# Switching time of a spin-torque macrospin: limits and scaling

## The model and its dimensionless groups

Take a uniformly magnetised free layer with unit magnetisation $\mathbf m$, an easy axis $\hat{\mathbf z}$ normal to the film and an anisotropy field $H_k\cos\theta\,\hat{\mathbf z}$, where $\theta$ is the angle between $\mathbf m$ and $+\hat{\mathbf z}$. A constant current exerts a damping-like torque of field strength $H_s>0$, with an efficiency independent of angle. There is no thermal noise, applied field or field-like torque. With $\gamma>0$,

$$\dot{\mathbf m}=-\gamma\mu_0H_k\cos\theta\,\mathbf m\times\hat{\mathbf z}+\gamma\mu_0H_s\,\mathbf m\times(\mathbf m\times\hat{\mathbf z})+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

The magnetisation starts at $\theta_0$, with $0<\theta_0<\pi/2$, and $t$ is the time at which it reaches the equator, $\theta=\pi/2$.

**Predict:** how many dimensionless groups can $t$ depend on?

The product $\gamma\mu_0H_k$ is a rate, so dimensional analysis gives $\gamma\mu_0H_kt=\Phi(H_s/H_k,\alpha,\theta_0)$, a function of three groups. The equation of motion removes one more. Solving it for $\dot{\mathbf m}$ and taking the $z$ component gives

$$(1+\alpha^2)\frac{d\cos\theta}{dt}=-\gamma\mu_0\sin^2\theta\,(H_s-\alpha H_k\cos\theta).$$

Define the overdrive and the reduced time by

$$i=\frac{H_s}{\alpha H_k},\qquad \tau=\frac{\alpha\gamma\mu_0H_k\,t}{1+\alpha^2}.$$

Then $d\theta/d\tau=(i-\cos\theta)\sin\theta$, and the time to the equator is $\tau=F(i,\theta_0)$, a function of two groups. For $i>1$ the right-hand side is positive throughout the path.

## The closed form

**Predict:** which substitution makes the time integral rational?

Put $u=\cos\theta$ and $u_0=\cos\theta_0$:

$$F=\int_0^{u_0}\frac{du}{(1-u^2)(i-u)}.$$

Partial fractions give, for $i>1$,

$$F=-\frac{\ln(1-u_0)}{2(i-1)}+\frac{\ln(1+u_0)}{2(i+1)}+\frac{1}{i^2-1}\ln\frac{i-u_0}{i}.$$

## Initial angle: small and large

**Predict:** what happens to $F$ when a small $\theta_0$ is halved?

As $\theta_0\to0$ at fixed $i$, use $1-u_0\simeq\theta_0^2/2$, $1+u_0\to2$ and $i-u_0\to i-1$. Collecting the constants gives the incubation logarithm

$$F\simeq\frac{\ln(C/\theta_0)}{i-1},\qquad C=2^{i/(i+1)}\left(\frac{i-1}{i}\right)^{1/(i+1)}.$$

Halving $\theta_0$ therefore adds $\ln2/(i-1)$ to the reduced time.

For the leading correction, differentiate the time integral with respect to its lower limit:

$$\frac{dF}{d\theta_0}=-\frac{1}{(i-\cos\theta_0)\sin\theta_0}=-\frac{1}{(i-1)\theta_0}-\frac{\theta_0}{i-1}\left[\frac16-\frac{1}{2(i-1)}\right]+O(\theta_0^3).$$

Integration, with the constant already fixed by $C$, yields

$$F=\frac{\ln(C/\theta_0)}{i-1}+\frac{(4-i)\,\theta_0^2}{12(i-1)^2}+O(\theta_0^4).$$

The logarithm alone thus underestimates the time for $i<4$ and overestimates it for $i>4$, at sufficiently small $\theta_0$.

At the other end, let $\delta=\pi/2-\theta_0\to0$. Then $dF/d\delta=1/[(i-\sin\delta)\cos\delta]$, so

$$F=\frac{\delta}{i}+\frac{\delta^2}{2i^2}+O(\delta^3).$$

When $C<\pi/2$, the logarithmic form vanishes at $\theta_0=C$, although $F$ is still positive there.

## Overdrive: near threshold

**Predict:** does the time diverge as $i\to1^+$ at fixed $\theta_0$?

It does not. The initial tilt keeps $i-\cos\theta$ positive, and direct integration at $i=1$ gives

$$F(1,\theta_0)=\frac{u_0}{2(1-u_0)}+\frac12\ln\cot\frac{\theta_0}{2},$$

which behaves as $1/\theta_0^2$ for small $\theta_0$.

To join this limit to the logarithm, hold

$$s=\frac{2(i-1)}{\theta_0^2}$$

fixed while $\theta_0\to0$. In the closed form, write $1/(i^2-1)=1/[2(i-1)]-1/[2(i+1)]$. The terms with prefactor $1/[2(i-1)]$ combine into $\ln\{(i-u_0)/[i(1-u_0)]\}$, whose argument tends to $1+s$. The remaining terms grow no faster than $\ln(1/\theta_0)$, so multiplication by $\theta_0^2$ removes them:

$$\theta_0^2F\to\frac{\ln(1+s)}{s}.$$

Its two ends are

$$\frac{\ln(1+s)}{s}=1-\frac{s}{2}+O(s^2)\quad(s\to0),\qquad \frac{\ln(1+s)}{s}=\frac{\ln s}{s}+\frac{1}{s^2}+O(s^{-3})\quad(s\to\infty).$$

The crossover is at $s=1$, or $i-1=\theta_0^2/2$. For $s\ll1$, $F\simeq1/\theta_0^2$; for $s\gg1$, $F\simeq\ln[2(i-1)/\theta_0^2]/[2(i-1)]$, which depends on the overdrive and, logarithmically, on the tilt.

## Overdrive: large

**Predict:** what remains when the spin torque dominates the damping?

Expand $1/(i-u)=1/i+u/i^2+\dots$ at fixed $\theta_0$ and integrate:

$$F=\frac{L}{i}+\frac{S}{i^2}+O(i^{-3}),\qquad L=\ln\cot\frac{\theta_0}{2},\quad S=\ln\frac{1}{\sin\theta_0}.$$

For small tilt, the coefficient of $\ln(1/\theta_0)$ is $1/(i-1)$, while the leading large-$i$ term has $1/i$. Define the crossover as the point where the first is twice the second. It lies at $i=2$.

The closed form is compared in the figure with the threshold form $\ln(1+s)/(s\theta_0^2)$ and the two-term large-$i$ form, as the overdrive varies at fixed $\theta_0=$ 0.13 rad. The threshold form follows the closed form from the plateau near $i=1$ through the crossover at $s=1$, but lies visibly above it at large overdrive. The large-$i$ form does the reverse: it falls far short on the plateau and merges with the closed form well beyond $i=2$.

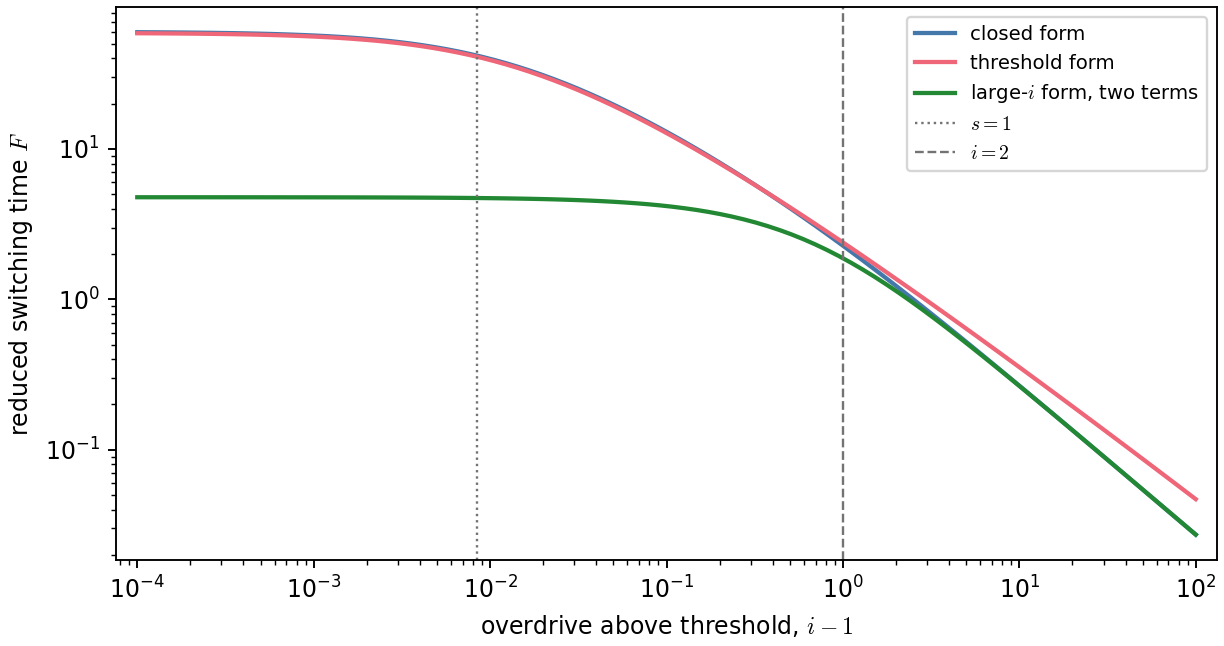

## Damping and anisotropy field

**Predict:** does lower damping lengthen the switching time? Decide first what is held fixed.

**At fixed $i$**, the time is

$$t=\frac{1+\alpha^2}{\alpha}\,\frac{F(i,\theta_0)}{\gamma\mu_0H_k}.$$

It scales as $1/H_k$. The damping factor is $\alpha^{-1}(1+\alpha^2)$ for small $\alpha$ and $\alpha(1+\alpha^{-2})$ for large $\alpha$, with the crossover and minimum at $\alpha=1$. Here $H_s=i\alpha H_k$ changes along with $\alpha$ and $H_k$.

**At fixed $H_s$**, the same result reads

$$\gamma\mu_0H_s\,t=(1+\alpha^2)\,iF(i,\theta_0).$$

As $\alpha\to0$ at fixed $H_k$, $i$ grows without bound and

$$\gamma\mu_0H_s\,t=L+\frac{\alpha H_k}{H_s}S+O(\alpha^2).$$

The time tends to a finite value. As $H_k\to0$ at fixed $\alpha$, the right-hand side becomes $(1+\alpha^2)[L+(\alpha H_k/H_s)S+O(H_k^2)]$. In the other direction, the condition $i>1$ bounds the product: $\alpha H_k<H_s$. The crossover $i=2$ corresponds to $\alpha H_k=H_s/2$.

## Numbers for one setting

Take $i=$ 1.5, $\theta_0=$ 0.13 rad and $\alpha=$ 0.01. For times in seconds, the model uses an assumed $\mu_0H_k=$ 0.5 T and an assumed $g$-factor of 2, with $\gamma=g\mu_B/\hbar$.

**Predict:** which side of the threshold crossover is this?

The scaling variable is $s=$ 59.2, above 1, so the setting lies on the logarithmic side. The threshold crossover for this tilt is at $i=$ 1.0085. The constant is $C=$ 0.977, larger than $\theta_0$.

| Expression for $F$ | Value | Difference from closed form (%) |
|---|---:|---:|
| Closed form | 4.0473 | 0 |
| Logarithm | 4.0333 | −0.345 |
| Logarithm with $\theta_0^2$ term | 4.0474 | 0.00326 |
| Threshold form $\ln(1+s)/(s\theta_0^2)$ | 4.0972 | 1.23 |
| Large-$i$ form, two terms | 2.7293 | −32.6 |

The closed form gives $t=$ 4.60 ns. In the logarithmic limit, halving the initial angle adds 1.58 ns.

Now keep $H_s$, $H_k$ and $\theta_0$ fixed and let the damping vanish. The time falls to $L/(\gamma\mu_0H_s)=$ 2.07 ns. The crossover $i=2$ occurs on the way, at $\alpha=$ 0.00750.